# Loss of tunnel magnetoresistance through a pinhole shunt

A pinhole is a conducting path through the barrier of a magnetic tunnel junction, in parallel with the tunnelling path. If its conductance $G_s$ is the same in both magnetic states, it reduces the tunnel magnetoresistance ratio from its intrinsic value $\mathrm{TMR}_0$ to

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+G_sR_{AP}},\tag{1}$$

where $R_{AP}$ is the resistance of the tunnelling path in the antiparallel state. The derivation below uses charge conservation and the definition of the ratio. Consequences for read signals, for the choice of junction area and for the identification of a shunt are then derived, with further premises stated where they are needed.

## 1. Quantities and conventions

The junction has two magnetic electrodes. In the parallel state (P) their magnetisations point the same way, and in the antiparallel state (AP) they point in opposite ways. At a voltage $V\neq 0$ between the electrodes, the tunnelling path carries the current $I_P$ or $I_{AP}$. Its conductances are the quotients of current and voltage,

$$G_P=\frac{I_P}{V},\qquad G_{AP}=\frac{I_{AP}}{V},\tag{2}$$

and its resistances are $R_P=1/G_P$ and $R_{AP}=1/G_{AP}$. These are quotients at a stated voltage, not derivatives $dI/dV$. The case treated is $G_P>G_{AP}>0$.

The ratio is referred to the parallel resistance:

$$\mathrm{TMR}_0=\frac{R_{AP}-R_P}{R_P}.\tag{3}$$

Inserting the reciprocals and multiplying numerator and denominator by $G_P$ gives

$$\mathrm{TMR}_0=\frac{1/G_{AP}-1/G_P}{1/G_P}=\frac{G_P}{G_{AP}}-1=\frac{G_P-G_{AP}}{G_{AP}}.\tag{4}$$

A ratio defined with the parallel resistance in its denominator therefore has the antiparallel conductance in its denominator. This exchange is the reason why $R_{AP}$, and not $R_P$, appears in equation (1).

Primed quantities $G'_P$, $G'_{AP}$, $R'_P$ and $R'_{AP}$ belong to the whole junction, with tunnelling path and pinhole together. The ratio formed from them is the measured ratio, written TMR without an index.

## 2. Premises

1. **Common voltage.** Each electrode is an equipotential, so the tunnelling path and the pinhole have the same voltage $V$ across them. Resistances are measured between these equipotentials, without a contribution from the leads.
2. **Separate paths.** The pinhole changes neither the current through the remaining tunnelling area at given $V$ nor the two magnetic states. The quantities $G_P$ and $G_{AP}$ refer to this remaining area.
3. **Spin-independent shunt.** At the voltage $V$ the pinhole has the same conductance $G_s\ge 0$ in the parallel and the antiparallel state.
4. **Equal conditions.** Both states are measured in steady state, at the same voltage and temperature.

Sections 3 to 5 need no linear relation between current and voltage, because every conductance in them is taken at one and the same voltage. Where a later step compares different voltages, the additional premise of ohmic paths is stated there.

## 3. Addition of the conductances

Consider a closed surface around one electrode. In steady state the charge inside it is constant, so the current $I'$ supplied by the external circuit equals the sum of the currents that leave through the barrier region. By premise 2 these are the tunnelling current and the pinhole current:

$$I'_P=I_P+I_s,\qquad I'_{AP}=I_{AP}+I_s.\tag{5}$$

By premises 1, 3 and 4, the pinhole current is $I_s=G_sV$ in both states. Division by the common voltage gives

$$G'_P=G_P+G_s,\qquad G'_{AP}=G_{AP}+G_s.\tag{6}$$

Subtraction of the two equations removes the shunt:

$$G'_P-G'_{AP}=G_P-G_{AP}.\tag{7}$$

The pinhole thus leaves the conductance difference between the states unchanged and raises the conductance on which this difference sits.

Several pinholes are covered as well. If pinhole number $i$ has the spin-independent conductance $G_{s,i}$, its current is $G_{s,i}V$, and the sum of all pinhole currents is $V\sum_iG_{s,i}$. Equations (6) and (7) then hold with $G_s=\sum_iG_{s,i}$.

## 4. The measured ratio

Equation (4) is an algebraic consequence of the definition and applies to the primed quantities too. With equations (6) and (7),

$$\mathrm{TMR}=\frac{G'_P-G'_{AP}}{G'_{AP}}=\frac{G_P-G_{AP}}{G_{AP}+G_s}.\tag{8}$$

Taking the factor $G_{AP}$ out of the denominator gives

$$\mathrm{TMR}=\frac{G_P-G_{AP}}{G_{AP}}\;\frac{1}{1+G_s/G_{AP}}.\tag{9}$$

The first factor is $\mathrm{TMR}_0$ by equation (4), and $1/G_{AP}=R_{AP}$. This is equation (1). With the shunt resistance $R_s=1/G_s$ it reads

$$\mathrm{TMR}=\mathrm{TMR}_0\,\frac{R_s}{R_s+R_{AP}}.\tag{10}$$

Two limits confirm the form. For $G_s\to0$ the intrinsic ratio returns. For $G_s\to\infty$ the ratio tends to zero, and equation (8) gives

$$\lim_{G_s\to\infty}G_s\,\mathrm{TMR}=G_P-G_{AP},\tag{11}$$

so a strongly shunted junction has a ratio inversely proportional to the shunt conductance. When the shunt resistance equals $R_{AP}$, half of the intrinsic ratio remains.

The fraction $\mathrm{TMR}/\mathrm{TMR}_0=1/(1+G_sR_{AP})$ contains the product $G_sR_{AP}$ and no other property of the junction. Two junctions with different intrinsic ratios but equal $R_{AP}$ and equal shunts lose the same fraction of their ratio.

## 5. The shunt from measured resistances

The second part of equation (6) gives the antiparallel resistance of the whole junction,

$$R'_{AP}=\frac{1}{G_{AP}+G_s}=\frac{R_{AP}}{1+G_sR_{AP}}.\tag{12}$$

Comparison with equation (1) shows that ratio and antiparallel resistance fall by the same factor:

$$\frac{\mathrm{TMR}}{\mathrm{TMR}_0}=\frac{R'_{AP}}{R_{AP}}.\tag{13}$$

If a shunt grows while the tunnelling path stays as it is, the measured ratio plotted against $R'_{AP}$ follows a straight line through the origin. Its slope is $\mathrm{TMR}_0/R_{AP}=G_P-G_{AP}$.

The shunt can also be found when the intrinsic ratio is known and $R_{AP}$ is not. From equation (12), $1/R_{AP}=1/R'_{AP}-G_s$. Multiplying equation (13) by $R'_{AP}{}^{-1}$ gives

$$\frac{1}{R'_{AP}}\frac{\mathrm{TMR}}{\mathrm{TMR}_0}=\frac{1}{R_{AP}}=\frac{1}{R'_{AP}}-G_s,$$

and therefore

$$G_s=\frac{1}{R'_{AP}}\left(1-\frac{\mathrm{TMR}}{\mathrm{TMR}_0}\right).\tag{14}$$

Equation (7) supplies a consistency test for measurements at the same voltage and temperature before and after a change in the junction. If the conductance difference has changed, the change cannot be only a spin-independent shunt added to an unchanged tunnelling path. If the difference is the same and both conductances have risen, they have risen by equal amounts, which is the electrical signature of an added spin-independent conductance.

## 6. The other normalisation

A second convention refers the resistance change to the antiparallel resistance. Its intrinsic value is

$$\eta_0=\frac{R_{AP}-R_P}{R_{AP}}=1-\frac{G_{AP}}{G_P}=\frac{G_P-G_{AP}}{G_P}.\tag{15}$$

For the shunted junction the numerator is again unchanged, and the denominator becomes $G_P+G_s$:

$$\eta=\frac{G_P-G_{AP}}{G_P+G_s}=\frac{\eta_0}{1+G_sR_P}.\tag{16}$$

In this convention the parallel resistance governs the loss. Since $R_P<R_{AP}$, the same shunt removes a smaller fraction of $\eta$ than of TMR. A quoted fractional loss therefore has a definite meaning once the normalisation is stated.

## 7. Read signals

At a fixed read voltage $V$, the current difference between the two states is

$$\Delta I'=V(G'_P-G'_{AP})=V(G_P-G_{AP}).\tag{17}$$

The pinhole leaves this difference unchanged, although both currents rise by $G_sV$.

At a fixed read current $I$, the junction voltage differs between the states. Let both paths now be ohmic, so that the conductances do not depend on voltage. The voltage difference is $I(R'_{AP}-R'_P)$, with

$$R'_{AP}-R'_P=\frac{1}{G_{AP}+G_s}-\frac{1}{G_P+G_s}=\frac{G_P-G_{AP}}{(G_{AP}+G_s)(G_P+G_s)}.\tag{18}$$

Taking $G_{AP}G_P$ out of the denominator and using $(G_P-G_{AP})/(G_{AP}G_P)=R_{AP}-R_P$ gives

$$R'_{AP}-R'_P=\frac{R_{AP}-R_P}{(1+G_sR_{AP})(1+G_sR_P)}.\tag{19}$$

The first factor in the denominator is the loss of the ratio. The second is the fall of the parallel resistance to which the ratio refers. For $G_s>0$ the voltage signal at fixed current consequently loses a larger fraction than the ratio does.

## 8. Sensitivity and tolerance

Differentiating equation (1) with respect to the shunt conductance at fixed tunnelling path gives

$$\frac{d\,\mathrm{TMR}}{dG_s}=-\frac{\mathrm{TMR}_0R_{AP}}{(1+G_sR_{AP})^2}.\tag{20}$$

The derivative is negative, and its magnitude falls as $G_s$ grows. Of two equal pinholes opened one after the other, the first therefore costs more of the ratio than the second. The initial slope $-\mathrm{TMR}_0R_{AP}$ shows that, at equal intrinsic ratio, a junction of higher resistance is more sensitive to a given small shunt.

Now require that at least a fraction $f$ of the intrinsic ratio remains, with $0<f<1$. Equation (10) turns this into

$$\frac{R_s}{R_s+R_{AP}}\ge f .$$

Multiplication by the positive denominator and collection of the terms in $R_s$ give $(1-f)R_s\ge fR_{AP}$, hence

$$R_s\ge\frac{f}{1-f}\,R_{AP}.\tag{21}$$

The bound on the shunt resistance grows without limit as $f$ approaches 1.

## 9. Junction area and pinhole area

Let the junction have the total area $A$, of which the pinholes occupy the fraction $x$, with $0\le x<1$. Let the tunnelling area have the uniform conductances per area $g_P$ and $g_{AP}$, and the pinhole area the uniform conductance per area $g_s$. Under the common voltage, integration of the current density over the area gives

$$G_s=g_sxA,\qquad G_{AP}=g_{AP}(1-x)A,\qquad G_P=g_P(1-x)A.\tag{22}$$

The intrinsic ratio is $g_P/g_{AP}-1$. It does not depend on $x$, because the area lost to the pinholes cancels in the quotient. The product in equation (1) becomes

$$G_sR_{AP}=\frac{g_s}{g_{AP}}\,\frac{x}{1-x},\tag{23}$$

and the measured ratio is

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+\dfrac{g_s}{g_{AP}}\dfrac{x}{1-x}}.\tag{24}$$

At fixed pinhole fraction the total area has dropped out. The case of one pinhole with fixed area $a$ and fixed conductance $G_s$ is different. There

$$G_sR_{AP}=\frac{G_s}{g_{AP}(A-a)},\tag{25}$$

which rises when $A$ is reduced. With the same barrier and the same single pinhole, a smaller junction thus loses a larger fraction of its ratio.

## 10. What a magnetic shunt would change

Premise 3 can be relaxed to show what it contributes. Let the pinhole have the conductance $G_{s,AP}>0$ in the antiparallel state and $G_{s,P}=(1+t_s)G_{s,AP}$ in the parallel state, where $t_s$ is the magnetoresistance ratio of the pinhole itself. Addition of the conductances in each state gives

$$\mathrm{TMR}=\frac{G_P+G_{s,P}-G_{AP}-G_{s,AP}}{G_{AP}+G_{s,AP}}=\frac{G_{AP}\,\mathrm{TMR}_0+G_{s,AP}\,t_s}{G_{AP}+G_{s,AP}}.\tag{26}$$

The measured ratio is the mean of the two ratios, weighted with the antiparallel conductances. For $t_s=0$ it returns equation (1). For $0<t_s<\mathrm{TMR}_0$ the loss is smaller than equation (1) states, and for $t_s<0$ it is larger.

## 11. Resistance of the leads

Premise 1 excludes the leads. Let a spin-independent lead resistance $R_l$ now be in series with the whole junction, and let all elements be ohmic. The lead adds $R_l$ to both measured resistances, so it cancels in their difference and remains in the denominator:

$$\mathrm{TMR}_l=\frac{R'_{AP}-R'_P}{R'_P+R_l}=\frac{R'_{AP}-R'_P}{R'_P}\;\frac{1}{1+R_l/R'_P}.\tag{27}$$

The first factor is given by equation (1), and $1/R'_P=G_P+G_s$. Hence

$$\mathrm{TMR}_l=\frac{\mathrm{TMR}_0}{(1+G_sR_{AP})\,[1+R_l(G_P+G_s)]}.\tag{28}$$

The shunt enters both factors: it dilutes the conductance difference, and it lowers the junction resistance against which the lead resistance counts. If $R_l$ is known, its subtraction from both measured resistances restores the conditions of Section 5, and equation (14) applies to the corrected values.

## 12. Numerical illustration

Take a model junction with an intrinsic ratio of 150 percent and a pinhole of resistance 20000 Ω. The antiparallel resistance of the tunnelling path is assumed to be 10000 Ω, and both paths are taken as ohmic. Equation (3) then gives the parallel resistance $R_P=R_{AP}/(1+\mathrm{TMR}_0)$, which is 4000 Ω.

The product $G_sR_{AP}=R_{AP}/R_s$ is 0.500. Equation (1) yields a measured ratio of

**TMR = 100 percent.**

The direct route through the resistances of the whole junction gives the same value:

| State | Tunnelling path (Ω) | With pinhole (Ω) |
|---|---|---|
| Parallel | 4000 | 3330 |
| Antiparallel | 10000 | 6670 |
| Difference | 6000 | 3330 |

The ratio retains the fraction 0.667 of its intrinsic value. The resistance difference, and with it the voltage signal at fixed current, retains the smaller fraction 0.556, in accordance with equation (19). For the ratio to keep 90 percent of its intrinsic value, equation (21) requires a shunt resistance of at least 90000 Ω in this model junction.

The ratio and the voltage signal at fixed current both recover towards their intrinsic values as the shunt resistance rises, with the signal always below the ratio. Their retained fractions are plotted against $R_s$ for an antiparallel tunnelling resistance of 10000 Ω and an intrinsic ratio of 150 percent. At the marked minimum shunt resistance the ratio reaches the required 90 percent, while the voltage signal is still short of it.

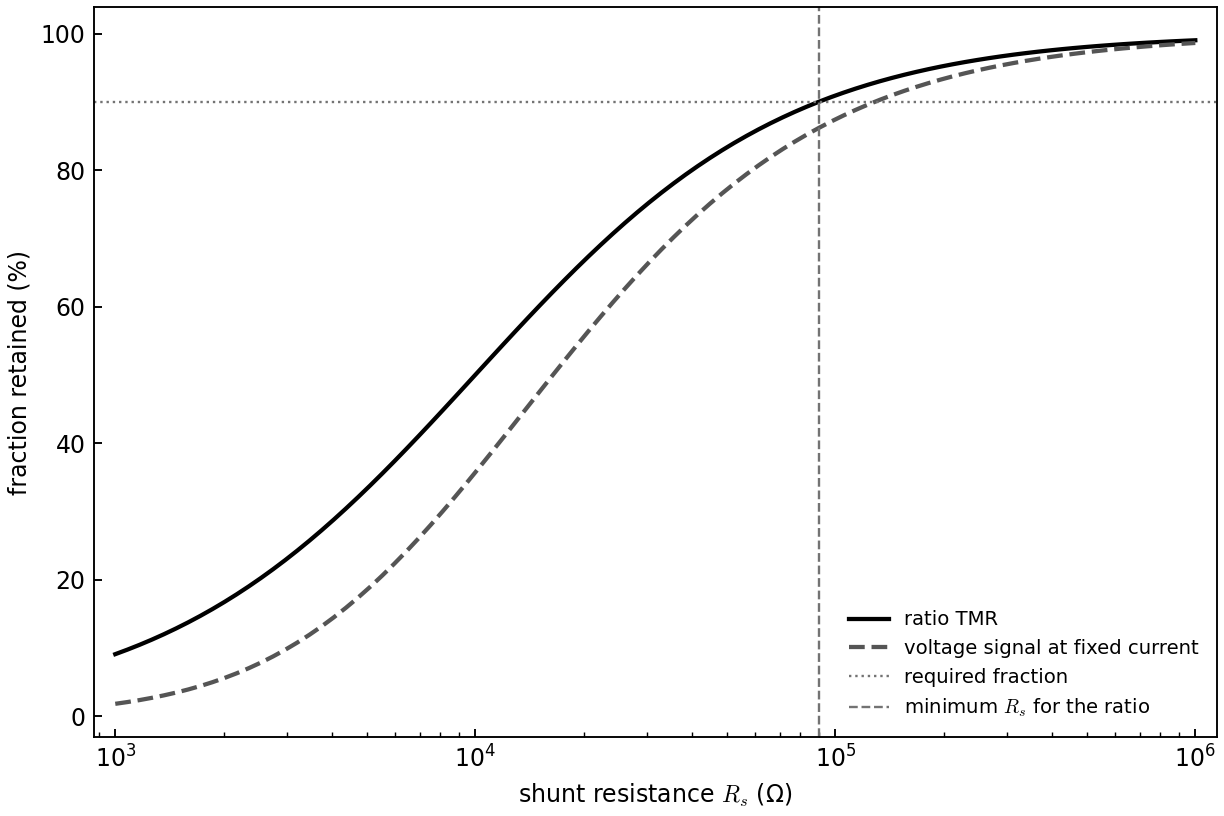

